# Border-trap depth profile from variable-frequency charge pumping

## Problem

An n-channel Si transistor with a thermal SiO₂ gate oxide has the gate area $A$ = 10⁻⁵ cm². A square wave of frequency $f$ with instantaneous edges holds the surface in inversion for a time $1/(2f)$ and in accumulation for an equal time. In the periodic steady state, the magnitude $I_{cp}$ of the mean substrate current has these made-up readings:

| $j$ | $f_j$ | $I_{cp}$ |
|---|---|---|
| 1 | 10 Hz | 0.7977 pA |
| 2 | 100 Hz | 7.741 pA |
| 3 | 1 kHz | 74.23 pA |
| 4 | 10 kHz | 699.4 pA |
| 5 | 100 kHz | 6.415 nA |
| 6 | 1 MHz | 56.33 nA |

Use the following model. Its parameters are assumed, so the results belong to the model and not to a measured oxide.

- The oxide fills the half-space $x>0$. It contains border traps, that is, oxide traps which exchange charge with the silicon, of density $N(x)$ per volume and energy. The plane $x=0$ carries interface states of density $D_{it}$ per area and energy. Each trap or state holds zero or one electron.
- The active traps and states lie in an energy window of assumed width $\Delta E$ = 0.9 eV, inside the Si band gap of 1.12 eV (compiled value, Wing 2021). The window is the same at every depth and frequency, and both densities are uniform across it.
- Within the window, traps and states capture electrons during inversion and holes during accumulation, and they emit neither. Those outside it keep their charge.
- At $x=0$ the capture rate is $\sigma v n$, with cross-section $\sigma$, thermal velocity $v$ and surface carrier density $n$. At depth $x$ it is reduced in proportion to the probability density of a carrier of mass $m$ under a rectangular barrier of height $\Phi$. Trapped charge changes neither $n$ nor $\Phi$.
- The substrate current consists of recombination through these traps and states.

| Assumed parameter | Electrons ($i=n$) | Holes ($i=p$) |
|---|---|---|
| Barrier $\Phi_i$ (eV) | 3.0 | 4.5 |
| Mass $m$ (free-electron masses) | 0.5 | 0.5 |
| Cross-section $\sigma_i$ (cm²) | 10⁻¹⁵ | 10⁻¹⁶ |
| Velocity $v$ (cm/s) | 10⁷ | 10⁷ |
| Surface density $n$ in the carrier's own half-period (cm⁻³) | 10¹⁸ | 10¹⁸ |

**(a)** Derive the relation between $N(x)$ and the frequency dependence of the charge pumped per cycle.

**(b)** Find the depth profile and its resolution.

**(c)** Describe the profile by $N_0e^{-x/d}$, find $D_{it}$, and check the result against the readings.

**(d)** Show how the profile depends on the assumed capture constants.

## Solution

### (a) From the capture rates to the profile formula

**The decay length contains a factor 2.** Under the barrier the wave function decays as $e^{-\kappa x}$ with $\kappa=\sqrt{2m\Phi}/\hbar$. The capture rate follows its square, $e^{-2\kappa x}$. The capture time of carrier $i$ is therefore

$$\tau_i(x)=\tau_{i0}\,e^{x/\lambda_i},\qquad \tau_{i0}=\frac{1}{\sigma_i v n},\qquad \lambda_i=\frac{\hbar}{2\sqrt{2m\Phi_i}}. \tag{1}$$

The data give $\tau_{n0}$ = 0.100 ns and $\lambda_n$ = 0.0797 nm for electrons, and $\tau_{p0}$ = 1 ns and $\lambda_p$ = 0.0651 nm for holes.

**A trap need not start its cycle empty.** Let $y$ be the probability that a trap holds an electron. It obeys $dy/dt=(1-y)/\tau_n$ in inversion and $dy/dt=-y/\tau_p$ in accumulation. Measure the half-period in units of the two capture times:

$$a=\frac{1}{2f\tau_n(x)},\qquad b=\frac{1}{2f\tau_p(x)}.$$

Call the occupancy $y_H$ at the end of inversion and $y_L$ at the end of accumulation. Integrating over each half-period and requiring that the cycle repeat gives

$$y_H=1-(1-y_L)e^{-a},\qquad y_L=y_He^{-b}.$$

Hence $y_H=(1-e^{-a})/(1-e^{-a-b})$, and the swing $S=y_H-y_L$ is

$$S=\frac{(1-e^{-a})(1-e^{-b})}{1-e^{-a-b}}. \tag{2}$$

**The swing is what carries the current.** In one cycle a trap takes on average $S$ electrons from the channel, which source and drain supply, and $S$ holes from the substrate. With $q$ the positive elementary charge, the recombined charge per cycle is

$$Q_{cp}=\frac{I_{cp}}{f}=qA\,\Delta E\left[D_{it}\,S(0)+\int_0^\infty N(x)\,S(x)\,dx\right]. \tag{3}$$

Dividing by $f$ removes the number of cycles per second. The frequency dependence that remains is that of $S$.

**The slower carrier limits the swing.** By (1),

$$\frac{\tau_n}{\tau_p}=\frac{\tau_{n0}}{\tau_{p0}}\exp\left[-x\left(\frac1{\lambda_p}-\frac1{\lambda_n}\right)\right].$$

This ratio is 0.10 at the interface and falls with depth, because $\lambda_p<\lambda_n$. Holes are thus the slower carrier at every depth. Equation (2) can be rearranged to

$$\frac1S=\frac1{S_0}+\frac1{e^a-1},\qquad S_0=1-e^{-b}.$$

Since $S_0\le b$ and $e^a-1\ge a$, it follows that

$$1\le\frac{S_0}{S}\le1+\frac{\tau_n}{\tau_p}. \tag{4}$$

We take the limit $\tau_n\ll\tau_p$ and replace $S$ by $S_0$: each inversion fills the trap, and hole capture decides how far it empties. From here on $\lambda=\lambda_p$ and $\tau_0=\tau_{p0}$. Part (c) returns to the full swing (2).

**The front is the depth at which the capture time equals the half-period.** Setting $b=1$ gives

$$x_f=\lambda\ln\frac{1}{2f\tau_0},\qquad b=e^{-(x-x_f)/\lambda}. \tag{5}$$

The 2 in the logarithm appears because holes are present for half of each period. The front lies at 0.404 nm for the highest frequency and at 1.15 nm for the lowest. At these two depths the ratio $\tau_n/\tau_p$ in (4) is 0.032 and 0.0039.

**A sharp front gives the formula.** The swing $S_0$ tends to 1 on the shallow side of $x_f$ and to 0 on the deep side. Replacing it by a step at $x_f$ turns (3) into

$$Q_{cp}=qA\,\Delta E\left[D_{it}+\int_0^{x_f}N(x)\,dx\right].$$

Differentiation with $dx_f/d\ln f=-\lambda$ removes $D_{it}$ and isolates the density at the front. We call the density obtained in this way the apparent density:

$$\boxed{N_{\rm app}(x_f)=-\frac{1}{qA\,\Delta E\,\lambda}\,\frac{dQ_{cp}}{d\ln f}} \tag{6}$$

The sign is negative because a higher frequency moves the front toward the interface and so removes traps from the cycle.

**The front has a width, so the formula returns an average.** Keep $S_0$ in (3) and use $\partial b/\partial\ln f=-b$, which gives $\partial S_0/\partial\ln f=-be^{-b}$. At the interface $b$ has the value $b_0=1/(2f\tau_0)$, which is at least 500 in this sweep. We drop terms that carry the factor $e^{-b_0}$. This sets $S(0)=1$, removes the interface term from the derivative, and lets the integral over $u=(x-x_f)/\lambda$ extend to $-\infty$. The result is

$$N_{\rm app}(x_f)=\int_{-\infty}^{\infty}N(x_f+\lambda u)\,K(u)\,du,\qquad K(u)=e^{-u}\exp(-e^{-u}). \tag{7}$$

The substitution $b=e^{-u}$ gives, for $s>-1$,

$$\int_{-\infty}^{\infty}e^{-su}K(u)\,du=\int_0^\infty b^se^{-b}\,db=\Gamma(1+s). \tag{8}$$

At $s=0$ this shows that $K$ has unit area. The expansion $\ln\Gamma(1+s)=-\gamma s+\pi^2s^2/12-\dots$, with Euler's constant $\gamma$ = 0.5772, shows that $K$ has mean $\gamma$ and variance $\pi^2/6$. Thus (6) returns $N$ itself for a uniform profile, and $N(x_f+\gamma\lambda)$ for a linear one. Reading it as $N(x_f)$ requires that $N$ vary little over a few $\lambda$.

### (b) The profile and its resolution

**Convert the currents to charges first.** With $Q_j=I_{cp}(f_j)/f_j$:

| $j$ | 1 | 2 | 3 | 4 | 5 | 6 |
|---|---|---|---|---|---|---|
| $Q_j$ (fC) | 79.77 | 77.41 | 74.23 | 69.94 | 64.15 | 56.33 |

**A decade is a step of $\ell=\ln10$ in $\ln f$.** It moves the front by $\lambda\ell$ = 0.150 nm. The mean of (6) over one such step is

$$N_j=\frac{Q_j-Q_{j+1}}{qA\,\Delta E\,\lambda\ell}. \tag{9}$$

Because $x_f$ is linear in $\ln f$, the middle of the step, $x_j$, is the front at the geometric mean frequency $\sqrt{f_jf_{j+1}}$. The denominator is

$qA\,\Delta E\,\lambda\ell$ = (1.602 × 10⁻¹⁹ C)(10⁻⁵ cm²)(0.9 eV)(6.506 × 10⁻⁹ cm)(2.303) = 2.160 × 10⁻³² C cm³ eV.

For the highest decade, for example,

$N_5$ = (7.82 × 10⁻¹⁵ C)/(2.160 × 10⁻³² C cm³ eV) = 3.62 × 10¹⁷ cm⁻³ eV⁻¹.

| $j$ | $\sqrt{f_jf_{j+1}}$ (Hz) | $x_j$ (nm) | $Q_j-Q_{j+1}$ (fC) | $N_j$ (cm⁻³ eV⁻¹) |
|---|---|---|---|---|
| 5 | 3.16 × 10⁵ | 0.479 | 7.82 | 3.62 × 10¹⁷ |
| 4 | 3.16 × 10⁴ | 0.629 | 5.79 | 2.68 × 10¹⁷ |
| 3 | 3160 | 0.779 | 4.29 | 1.99 × 10¹⁷ |
| 2 | 316 | 0.929 | 3.18 | 1.47 × 10¹⁷ |
| 1 | 31.6 | 1.079 | 2.36 | 1.09 × 10¹⁷ |

The density falls with depth.

**Closer frequencies leave a finite width.** Each entry is averaged twice, once with $K$ and once uniformly over an interval $\lambda\ell$. The variances of successive averages add, so the root-mean-square width is

$$w=\lambda\sqrt{\frac{\pi^2}{6}+\frac{\ell^2}{12}}.$$

Here $w$ = 0.0940 nm, and the centre of the weight lies $\gamma\lambda$ = 0.0376 nm deeper than $x_j$. As the frequency step shrinks to zero, $w$ tends to $\pi\lambda/\sqrt6$ = 0.0834 nm.

### (c) Exponential profile and interface states

**Averaging changes the height of an exponential and preserves its decay length.** Put $N=N_0e^{-x/d}$ and $s=\lambda/d$. Equations (7) and (8) give $N_{\rm app}=\Gamma(1+s)\,N(x_f)$. The mean over one step then gives

$$N_j=C\,N_0e^{-x_j/d},\qquad C=\Gamma(1+s)\,\frac{\sinh(s\ell/2)}{s\ell/2}. \tag{10}$$

Neighbouring entries must then have the constant ratio $N_{j+1}/N_j=e^{s\ell}$. For $j=1$ to 4 the table gives 1.35, 1.35, 1.35 and 1.35, consistent with an exponential. The two end entries fix

$$s=\frac{\ln(N_5/N_1)}{4\ell},\qquad d=\frac{\lambda}{s},\qquad N_0=\frac{N_5\,e^{x_5/d}}{C}.$$

The values are $s$ = 0.130, $C$ = 0.943, and

$d$ = **0.500 nm**, $N_0$ = **1.00 × 10¹⁸ cm⁻³ eV⁻¹**.

Each tabulated density thus lies 5.7 % below the fitted profile at $x_j$. If it is assigned to the depth $x_j+\gamma\lambda$ instead, the factor $C$ becomes $Ce^{\gamma s}$, and the entry lies 1.7 % above the profile.

**The slope does not determine the interface density.** A trap with $S=1$ at all six frequencies adds the same charge to every reading, whether it sits at the interface or just behind it. Since $N\ge0$, equation (3) gives the bound $D_{it}\le Q_6/(qA\,\Delta E)$ = 3.91 × 10¹⁰ cm⁻² eV⁻¹.

To obtain a value, add the premise that the exponential continues to $x=0$. In (3) with $S_0$, write $e^{-x/d}=(b/b_0)^s$ and $dx=-\lambda\,db/b$. An integration by parts and (8) then give

$$Q_{cp}=qA\,\Delta E\left\{D_{it}+N_0d\left[1-\Gamma(1+s)\,b_0^{-s}\right]\right\}. \tag{11}$$

At the highest frequency the border-trap term in the braces is 2.91 × 10¹⁰ cm⁻² eV⁻¹. Subtracting it from $Q_6/(qA\,\Delta E)$ leaves

$D_{it}$ = **9.99 × 10⁹ cm⁻² eV⁻¹**.

**The check restores both carriers.** Insert $N_0$, $d$ and $D_{it}$ into (3) and integrate numerically with the full swing (2):

| $j$ | 1 | 2 | 3 | 4 | 5 | 6 |
|---|---|---|---|---|---|---|
| Recomputed $Q_{cp}$ (fC) | 79.79 | 77.43 | 74.24 | 69.95 | 64.15 | 56.33 |

All six values agree with the $Q_j$ of part (b) to better than one part in a thousand. The three parameters found in the slow-carrier limit therefore also describe the readings in the two-carrier model.

### (d) Dependence on the assumed constants

**The time $\tau_0$ sets the origin of the depth scale.** It enters (5) but not (9). A tenfold larger $\tau_0$ moves every point 0.150 nm toward the interface and leaves $N_j$ and $d$ unchanged. The extrapolated $N_0$ is multiplied by $e^{-s\ell}$ = 0.741.

**The length $\lambda$ scales both axes.** Multiplying $\lambda$ by a factor $g$ multiplies every depth by $g$ and divides every density by $g$. Inserting the constants of the faster carrier combines this scaling with a shift. With $\tau_{n0}$ and $\lambda_n$, the densities would be multiplied by $\lambda_p/\lambda_n$ = 0.816, and the shallowest point would be placed at 0.770 nm instead of 0.479 nm.

The plot below shows the five densities $N_j$ obtained with the hole constants $\tau_0$ = 1 ns and $\lambda$ = 0.0651 nm, which lie just under the fitted exponential with $d$ = 0.500 nm because of the averaging factor $C$. The other two sets of points come from the same readings and the same $\Delta E$. A tenfold $\tau_0$ moves the points toward the interface at unchanged height, whereas the electron constants $\tau_{n0}$ and $\lambda_n$ place them deeper, lower and farther apart.

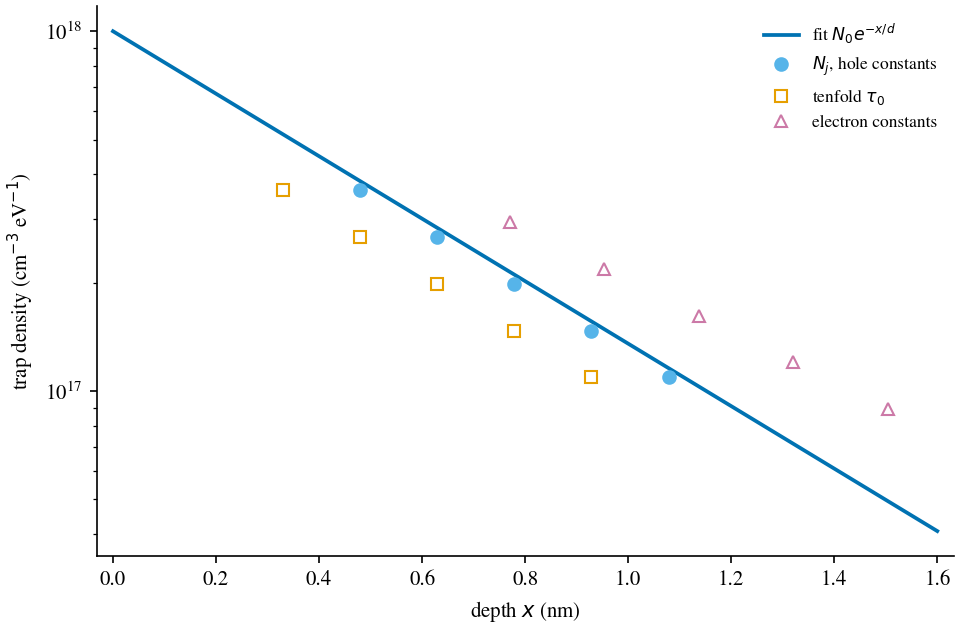

**The area under the measured part of the profile is independent of both.** Summing (9) over the five decades gives

$$\Delta E\,\lambda\ell\sum_{j=1}^{5}N_j=\frac{Q_1-Q_6}{qA}.$$

The right side contains none of $\tau_0$, $\lambda$ and $\Delta E$. Lowering the frequency from 1 MHz to 10 Hz adds 1.46 × 10¹⁰ recombination events per cm² to each cycle, and the capture model assigns them to depths through (5) and (7).